# Cumulant short-time expansion of the flux autocorrelation function

## Premises

**Student:** The rate is an integral of the flux autocorrelation function over all times. I don't see how a few derivatives at $t=0$ can stand in for that integral.

**Lecturer:** They give the leading terms of an asymptotic expansion, which we shall derive from the following premises. One particle of mass $m$ moves on a line with $H=p^2/2m+V(x)$. The potential is smooth, even and non-negative, and it falls off at least exponentially at large $|x|$, so there are no bound states. Reactants arrive from $x<0$ in thermal equilibrium at $\beta=1/k_BT$, and $Q_r$ is their partition function per unit length. With $P(E)$ the transmission probability and $h=2\pi\hbar$, the rate constant $k$ is defined by

$$kQ_r=\frac1h\int_0^\infty P(E)\,e^{-\beta E}\,dE. \tag{1}$$

We put the dividing point at $x=0$, where the flux operator is $F=[p\,\delta(x)+\delta(x)\,p]/2m$. The correlation function has the Boltzmann operator split equally between the two fluxes:

$$C(t)=\mathrm{Tr}\left[F\,e^{-z_-H}F\,e^{-z_+H}\right],\qquad z_\pm=\frac{\tau\pm it}{\hbar},\qquad \tau=\frac{\beta\hbar}{2}. \tag{2}$$

The last premise is that $C(t)$ is absolutely integrable over real $t$.

## From the correlation function to the rate

**Student:** Equation (1) contains no time. You still have to connect it with Eq. (2).

**Lecturer:** Evaluate the trace in eigenstates of definite parity. At energy $E=\hbar^2q^2/2m$, with $q>0$, let $u_e$ be the even solution with $u_e(0)=1$ and $u_o$ the odd solution with $u_o'(0)=1$. For $x\to+\infty$,

$$u_e\to R_e\cos(qx+\delta_e),\qquad u_o\to R_o\sin(qx+\delta_o).$$

The states normalised to $\delta(q-q')$ on the whole line are $u_e/(\sqrt\pi R_e)$ and $u_o/(\sqrt\pi R_o)$. Define the positive weights $w_e=R_e^{-2}$ and $w_o=R_o^{-2}$. A free particle has $u_e=\cos qx$ and $u_o=(\sin qx)/q$, hence $w_e=1$ and $w_o=q^2$. With a barrier the weights approach these forms at large $q$, where the potential is a vanishing perturbation.

Between real wavefunctions the flux has the matrix element

$$\langle\phi|F|\psi\rangle=\frac{\hbar}{2im}\left[\phi(0)\psi'(0)-\phi'(0)\psi(0)\right].$$

It vanishes for two even states, whose slopes are zero at the origin, and for two odd states, whose values are zero there. For an even state $q$ and an odd state $q'$ its squared modulus is $\hbar^2w_e(q)w_o(q')/4\pi^2m^2$. Each such pair enters the trace in two orders, so

$$C(t)=\frac{\hbar^2}{4\pi^2m^2}\left[G_e(z_+)G_o(z_-)+G_e(z_-)G_o(z_+)\right],\qquad G_{e,o}(z)=\int_0^\infty w_{e,o}(q)\,e^{-zE}\,dq. \tag{3}$$

For real $t$ the two terms are complex conjugates, and

$$C(t)=\frac{\hbar^2}{2\pi^2m^2}\int_0^\infty\!dq\int_0^\infty\!dq'\,w_e(q)\,w_o(q')\,e^{-\beta(E+E')/2}\cos\frac{(E-E')t}{\hbar}. \tag{4}$$

**Student:** I see two standing waves and no transmission probability.

**Lecturer:** The combination $e^{i\delta_e}u_e/R_e+ie^{i\delta_o}u_o/R_o$ is a wave of unit amplitude incident from the left. Its transmitted amplitude is $(e^{2i\delta_e}+e^{2i\delta_o})/2$, so $P=\cos^2(\delta_e-\delta_o)$. The Wronskian $u_eu_o'-u_e'u_o$ is independent of $x$. It equals $1$ at the origin and $qR_eR_o\cos(\delta_e-\delta_o)$ far away, which gives

$$P=\frac{w_e\,w_o}{q^2}. \tag{5}$$

Now integrate Eq. (4) over positive times. The cosine becomes $\pi\hbar\,\delta(E-E')$, and each wavenumber integral supplies a factor $dq/dE=m/\hbar^2q$:

$$\int_0^\infty C(t)\,dt=\frac{\hbar^2}{2\pi^2m^2}\,\pi\hbar\,\frac{m^2}{\hbar^4}\int_0^\infty\frac{w_ew_o}{q^2}\,e^{-\beta E}\,dE=kQ_r. \tag{6}$$

The constants combine to $1/h$, so the last equality is Eq. (1).

## The cumulants

**Student:** Cumulants belong to a probability distribution. Where is one here?

**Lecturer:** The weight multiplying the cosine in Eq. (4) is positive and factorises. Draw $q$ from the normalised density proportional to $w_ee^{-\beta E/2}$, and draw $q'$ independently from the one proportional to $w_oe^{-\beta E'/2}$. Form $\omega=\pm(E-E')/\hbar$, with either sign equally likely. This frequency has an even probability density $\rho(\omega)$, and

$$f(t)\equiv\frac{C(t)}{C(0)}=\int_{-\infty}^{\infty}\rho(\omega)\,e^{i\omega t}\,d\omega,\qquad kQ_r=\pi\,C(0)\,\rho(0). \tag{7}$$

The second relation is Eq. (6) combined with Fourier inversion. Thus $f$ is a characteristic function, and the cumulants $c_n$ of $\rho$ are defined by $\ln f=\sum_n c_n(it)^n/n!$. The odd ones vanish because $\rho$ is even:

$$\ln\frac{C(t)}{C(0)}=-\frac{c_2t^2}{2}+\frac{c_4t^4}{24}-\frac{c_6t^6}{6!}+\cdots. \tag{8}$$

Insert $f=1-\langle\omega^2\rangle t^2/2+\langle\omega^4\rangle t^4/24-\cdots$ into $\ln f=(f-1)-(f-1)^2/2+\cdots$ and compare powers:

$$c_2=\langle\omega^2\rangle,\qquad c_4=\langle\omega^4\rangle-3\langle\omega^2\rangle^2. \tag{9}$$

The coefficient $c_2$ is positive, whereas $c_4$ is a difference of positive quantities.

**Student:** If I need all the scattering states to get those moments, I might as well use Eq. (1).

**Lecturer:** You can get them without the states. Since $E$ and $E'$ are independent, the binomial theorem gives, for even $n$,

$$\langle\omega^n\rangle=\frac{1}{\hbar^n}\sum_{j=0}^n(-1)^j\binom nj\langle E^{n-j}\rangle_e\,\langle E^j\rangle_o,\qquad \langle E^j\rangle_{e,o}=\frac{(-1)^j}{G_{e,o}}\frac{d^jG_{e,o}}{dz^j}\bigg|_{z=\beta/2}. \tag{10}$$

Expand the kernel $K(x,x';z)=\langle x|e^{-zH}|x'\rangle$ in the same eigenstates. At $x=x'=0$ you find $G_e=\pi K$ and $G_o=\pi\,\partial_x\partial_{x'}K$. At $z=\beta/2$ this kernel is the imaginary-time path integral of duration $\tau$. Therefore $C(0)$ and every cumulant follow from that path integral and its derivatives, with no propagation in real time.

## The radius of convergence

**Student:** Then I compute enough cumulants, sum Eq. (8) and integrate.

**Lecturer:** The series does not converge over the whole range of integration. The weights grow no faster than $q^2$, so $G_e(z)$ and $G_o(z)$ are analytic for $\mathrm{Re}\,z>0$. By Eq. (3), $C(t)$ is analytic in the strip $|\mathrm{Im}\,t|<\tau$, which contains the disc $|t|<\tau$.

Now set $t=i\theta$ and let $\theta$ rise to $\tau$. Then $z_+=(\tau-\theta)/\hbar$ tends to zero, the exponential no longer cuts off the large wavenumbers, and both $G_e(z_+)$ and $G_o(z_+)$ diverge. Their partners at $z_-\to\beta$ stay finite and positive. The two terms of Eq. (3) are positive and cannot cancel, so $C$ is singular at $t=i\tau$ and, being even, at $t=-i\tau$. The Taylor series of $C$ has radius of convergence $\tau=\beta\hbar/2$.

**Student:** That is the series of $C$. Taking the logarithm might enlarge the radius.

**Lecturer:** If the series of $\ln f$ converged in a larger disc, its exponential would continue $C$ analytically through $\pm i\tau$, which we have just excluded. The logarithm can reduce the radius, because it is singular wherever $C$ vanishes. The radius of Eq. (8) is therefore $\beta\hbar/2$ or the distance to the nearest complex zero of $C$, whichever is smaller.

## Integrating the expansion

**Student:** Then I object twice. You want to integrate to infinity a series with a finite radius. And if $c_4>0$, the exponential of Eq. (8) cut off after $t^4$ grows without bound, so its integral does not exist.

**Lecturer:** Both statements are correct, so the terms need an ordering that does not rely on convergence at long times. For positive integers $N$ define

$$I(N)=\int_0^\infty f(t)^N\,dt,\qquad kQ_r=C(0)\,I(1).$$

Raising $f$ to the power $N$ multiplies every cumulant by $N$. We expand $I(N)$ for large $N$ by Laplace's method.

Choose a time $t_0>0$ inside the radius of Eq. (8), small enough that $\ln f\le-c_2t^2/4$ on $[0,t_0]$. Because $\rho$ is a density, $|f(t)|<1$ for real $t\neq0$, and $f\to0$ at long times by the Riemann–Lebesgue lemma. Hence $|f|\le r$ for $t\ge t_0$, with some $r<1$. Those times contribute at most $r^{N-1}\int_0^\infty|f|\,dt$ to $I(N)$. The integral is finite by our last premise, so this contribution falls faster than any power of $1/N$.

On $[0,t_0]$ the series may be used. Substitute $t=s/\sqrt{Nc_2}$ and write $\gamma_4=c_4/c_2^2$ and $\gamma_6=c_6/c_2^3$:

$$N\ln f=-\frac{s^2}{2}+\frac{\gamma_4s^4}{24N}-\frac{\gamma_6s^6}{6!\,N^2}+O\!\left(\frac{s^8}{N^3}\right).$$

Keep the first term in the exponent and expand the rest in powers of $1/N$:

$$f^N=e^{-s^2/2}\left\{1+\frac1N\,\frac{\gamma_4s^4}{24}+\frac1{N^2}\left[\frac12\left(\frac{\gamma_4s^4}{24}\right)^2-\frac{\gamma_6s^6}{6!}\right]+\cdots\right\}.$$

Every term is now a polynomial times a Gaussian, which is integrable for either sign of $c_4$. Moving the upper limit from $s=t_0\sqrt{Nc_2}$ to infinity changes each integral by an amount exponentially small in $N$. The Gaussian moments are

$$\int_0^\infty s^{2n}e^{-s^2/2}\,ds=(2n-1)!!\,\sqrt{\frac\pi2}.$$

The $s^4$ term acquires the coefficient $3/24=1/8$, the $s^6$ term $5!!/6!=1/48$, and the $s^8$ term $7!!/(2\cdot24^2)=35/384$. Thus

$$I(N)=\sqrt{\frac{\pi}{2Nc_2}}\left[1+\frac{\gamma_4}{8N}+\frac1{N^2}\left(\frac{35\gamma_4^2}{384}-\frac{\gamma_6}{48}\right)+O(N^{-3})\right]. \tag{11}$$

Setting $N=1$, with the terms kept in these groups, gives the cumulant expansion of the rate:

$$\boxed{\,kQ_r\simeq C(0)\sqrt{\frac{\pi}{2c_2}}\left[1+\frac{c_4}{8c_2^2}+\left(\frac{35c_4^2}{384c_2^4}-\frac{c_6}{48c_2^3}\right)+\cdots\right]} \tag{12}$$

Call the Gaussian estimate, with the bracket replaced by $1$, $k_0$. Call the estimate that includes the first correction $k_1=k_0(1+c_4/8c_2^2)$. The grouping shows that $c_4^2$ and $c_6$ enter at the same order.

**Student:** You proved Eq. (11) for large $N$ and then put $N=1$. What bounds the error?

**Lecturer:** The derivation supplies no bound at $N=1$. By Eq. (7) the rate is set by the height of $\rho$ at zero frequency, and Eq. (12) estimates that height from moments. For a general density, finitely many moments cannot fix it. To see this, replace $\rho$ by $(1-\eta)\rho$ plus a centred Gaussian of weight $\eta$ and standard deviation $\eta^2\sqrt{c_2}$. As $\eta\to0$ each moment changes by an amount of order $\eta$, while $\rho(0)$ gains $1/(\eta\sqrt{2\pi c_2})$, which diverges. In the time domain the added piece is a low, long tail of $C(t)$.

So under our premises Eq. (11) is an asymptotic expansion, and Eq. (12) is an estimate whose error we determine by comparison with Eq. (1).

## The free particle

**Student:** Then compare them for $V=0$, where $P=1$ and Eq. (1) gives $kQ_r=1/\beta h$.

**Lecturer:** With $w_e=1$ and $w_o=q^2$ the integrals in Eq. (3) are Gaussian:

$$G_e(z)=\sqrt{\frac{\pi m}{2\hbar^2z}},\qquad G_o(z)=\frac{m}{\hbar^2z}\,G_e(z).$$

The bracket in Eq. (3) becomes $(\pi m^2/2\hbar^4)(z_++z_-)/(z_+z_-)^{3/2}$. Using $z_++z_-=2\tau/\hbar$ and $z_+z_-=(\tau^2+t^2)/\hbar^2$, we obtain

$$C(t)=\frac{\tau}{4\pi(\tau^2+t^2)^{3/2}},\qquad \int_0^tC(t')\,dt'=\frac{1}{4\pi\tau}\,\frac{t}{\sqrt{\tau^2+t^2}}. \tag{13}$$

The full integral is $1/4\pi\tau=1/\beta h$, as Eq. (6) requires. The logarithm is

$$\ln f=-\frac32\ln\left(1+\frac{t^2}{\tau^2}\right)=-\frac{3t^2}{2\tau^2}+\frac{3t^4}{4\tau^4}-\frac{t^6}{2\tau^6}+\cdots.$$

This $C$ has branch points at $\pm i\tau$ and no zeros, so the radius is $\beta\hbar/2$. Comparison with Eq. (8) gives $c_2=3/\tau^2$, $c_4=18/\tau^4$ and $c_6=360/\tau^6$, that is, $\gamma_4=2$ and $\gamma_6=40/3$. With $C(0)=1/4\pi\tau^2$, the right side of Eq. (12) divided by $1/\beta h$ is

$$\sqrt{\frac\pi6}\left[1+\frac14+\frac{25}{288}+\cdots\right]. \tag{14}$$

At any mass and temperature, $k_0/k$ is 0.72 and $k_1/k$ is 0.90. The next group raises the ratio to 0.97.

**Student:** Why does the Gaussian lose so much with no barrier at all?

**Lecturer:** Since $\ln(1+\xi)<\xi$ for $\xi>0$, the function $f$ lies above its Gaussian approximation at every $t>0$, and it decays as $t^{-3}$. By Eq. (13), a fraction $1-1/\sqrt2$ of the rate, or 29 percent, comes from times beyond the radius of convergence.

Time is measured in units of $\tau$ in the plot, so the free-particle curves hold at any mass and temperature. They show the exact $f$, the Gaussian $e^{-c_2t^2/2}$ and the Gaussian multiplied by $1+c_4t^4/24$, whose areas over all positive times are in the ratio $k:k_0:k_1$. You can see that the correction restores area around $t=\tau$ but still misses the slow tail.

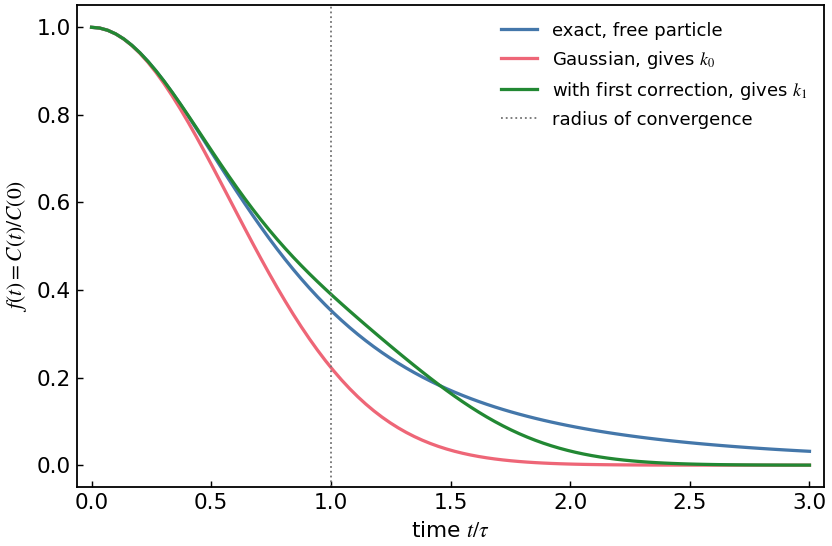

## The symmetric Eckart barrier below the crossover temperature

**Student:** A free particle doesn't tunnel. I want the same comparison for a barrier at low temperature.

**Lecturer:** Take $V(x)=V_0\,\mathrm{sech}^2(x/a)$. Its barrier frequency is $\omega_b=\sqrt{-V''(0)/m}=\sqrt{2V_0/ma^2}$. The crossover temperature $T_c=\hbar\omega_b/2\pi k_B$ is the temperature at which $\beta\hbar$ equals the period of small oscillations in the inverted potential. Introduce

$$y=\frac xa,\qquad \kappa=qa,\qquad \epsilon=\frac{\hbar^2}{2ma^2},\qquad g^2=\frac{V_0}{\epsilon}-\frac14,$$

and take $V_0>\epsilon/4$, so that $g$ is real. Then $E=\epsilon\kappa^2$, and the Schrödinger equation reads

$$\frac{d^2u}{dy^2}+\left[\kappa^2-\left(g^2+\tfrac14\right)\mathrm{sech}^2y\right]u=0.$$

Put $\lambda=\tfrac12+ig$ and $\alpha_\pm=(\lambda\pm i\kappa)/2$. Extracting a factor $\cosh^\lambda y$ leaves the hypergeometric equation in the variable $-\sinh^2y$. The solutions with our conditions at the origin are

$$u_e=\cosh^\lambda y\;{}_2F_1\!\left(\alpha_+,\alpha_-;\tfrac12;-\sinh^2y\right),$$

$$u_o=a\sinh y\,\cosh^\lambda y\;{}_2F_1\!\left(\alpha_++\tfrac12,\alpha_-+\tfrac12;\tfrac32;-\sinh^2y\right).$$

Their amplitudes follow from the connection formula for $\xi\to+\infty$,

$${}_2F_1(\mu,\nu;\sigma;-\xi)\to\frac{\Gamma(\sigma)\Gamma(\nu-\mu)}{\Gamma(\nu)\Gamma(\sigma-\mu)}\,\xi^{-\mu}+(\mu\leftrightarrow\nu).$$

The two terms produce the waves $e^{\mp i\kappa y}$, and the amplitude $R_e$ or $R_o$ is twice the modulus of either coefficient. With $|\Gamma(i\kappa)|^2=\pi/(\kappa\sinh\pi\kappa)$, the dimensionless weights $W_e=w_e$ and $W_o=a^2w_o$ are

$$W_e=\frac{\kappa\sinh\pi\kappa}{4\pi^2}\left|\Gamma\!\left(\tfrac14+i\tfrac{\kappa+g}{2}\right)\Gamma\!\left(\tfrac14+i\tfrac{\kappa-g}{2}\right)\right|^2,$$

$$W_o=\frac{\kappa\sinh\pi\kappa}{\pi^2}\left|\Gamma\!\left(\tfrac34+i\tfrac{\kappa+g}{2}\right)\Gamma\!\left(\tfrac34+i\tfrac{\kappa-g}{2}\right)\right|^2. \tag{15}$$

**Student:** By Eq. (5), their product has to give the transmission probability.

**Lecturer:** The duplication and reflection formulas give $|\Gamma(\tfrac14+i\xi)\Gamma(\tfrac34+i\xi)|^2=2\pi^2/\cosh2\pi\xi$ for real $\xi$. Applying this at $\xi=(\kappa\pm g)/2$ yields

$$P=\frac{W_eW_o}{\kappa^2}=\frac{\sinh^2\pi\kappa}{\cosh\pi(\kappa+g)\,\cosh\pi(\kappa-g)}=\frac{\sinh^2\pi\kappa}{\sinh^2\pi\kappa+\cosh^2\pi g}. \tag{16}$$

Everything now reduces to single integrals. With $b=\beta\epsilon/2$, define

$$A_j=\int_0^\infty\kappa^{2j}\,W_e\,e^{-b\kappa^2}d\kappa,\qquad B_j=\int_0^\infty\kappa^{2j}\,W_o\,e^{-b\kappa^2}d\kappa.$$

Equations (4) and (10) become

$$C(0)=\frac{2\epsilon^2}{\pi^2\hbar^2}A_0B_0,\qquad \langle\omega^2\rangle=\frac{\epsilon^2}{\hbar^2}\,\frac{A_2B_0-2A_1B_1+A_0B_2}{A_0B_0},$$

$$\langle\omega^4\rangle=\frac{\epsilon^4}{\hbar^4}\,\frac{A_4B_0-4A_3B_1+6A_2B_2-4A_1B_3+A_0B_4}{A_0B_0},$$

and Eq. (9) supplies the cumulants. The rate for comparison is Eq. (1), which reads $kQ_r=(\epsilon/h)\int_0^\infty2\kappa P\,e^{-2b\kappa^2}d\kappa$. Replacing $P$ by a unit step at $V_0$ defines the classical rate, $k_{\mathrm{cl}}Q_r=e^{-\beta V_0}/\beta h$.

For a model barrier, assume $V_0$ = 0.4 eV, $a$ = 0.3 Å and $m$ = 1 amu. Then $\epsilon$ = 23.2 meV, $g$ = 4.12, $\hbar\omega_b$ = 193 meV and $T_c$ = 356 K. Numerical quadrature at two temperatures below $T_c$ gives these values for the model.

| Quantity | 300 K | 200 K |
|---|---|---|
| $T/T_c$ | 0.843 | 0.562 |
| $C(0)$ in s⁻² | 3.79 × 10²¹ | 5.60 × 10¹⁹ |
| $c_2\tau^2$ | 9.86 | 15.8 |
| $c_4/8c_2^2$ | −0.0358 | −0.0152 |
| $kQ_r$ from Eq. (1), in s⁻¹ | 1.80 × 10⁷ | 3.45 × 10⁵ |
| $k/k_{\mathrm{cl}}$ | 15.1 | 993 |
| $k_0/k$ | 1.07 | 0.980 |
| $k_1/k$ | 1.03 | 0.965 |

**Student:** The rate exceeds the classical one more than tenfold at both temperatures, yet the Gaussian estimate is within ten percent, closer than for the free particle. But $c_4$ has changed sign, and in the last column the correction makes the answer worse.

**Lecturer:** Both readings are right. Here $c_2\tau^2$ exceeds the free-particle value of $3$, so the Gaussian has decayed further by the time $t$ reaches $\tau$. The correction $c_4/8c_2^2$ is smaller in magnitude than the free-particle $1/4$, and it is negative at both temperatures, so it lowers the estimate in both columns. Equation (11) orders the terms as $N\to\infty$ and does not require each of them to reduce the error at $N=1$. At 300 K the Gaussian estimate is too high by 7.0 percent, and the fourth cumulant cuts the excess to 3.2 percent. At 200 K the Gaussian estimate is already too low by 2.0 percent, and the fourth cumulant widens the deficit to 3.5 percent.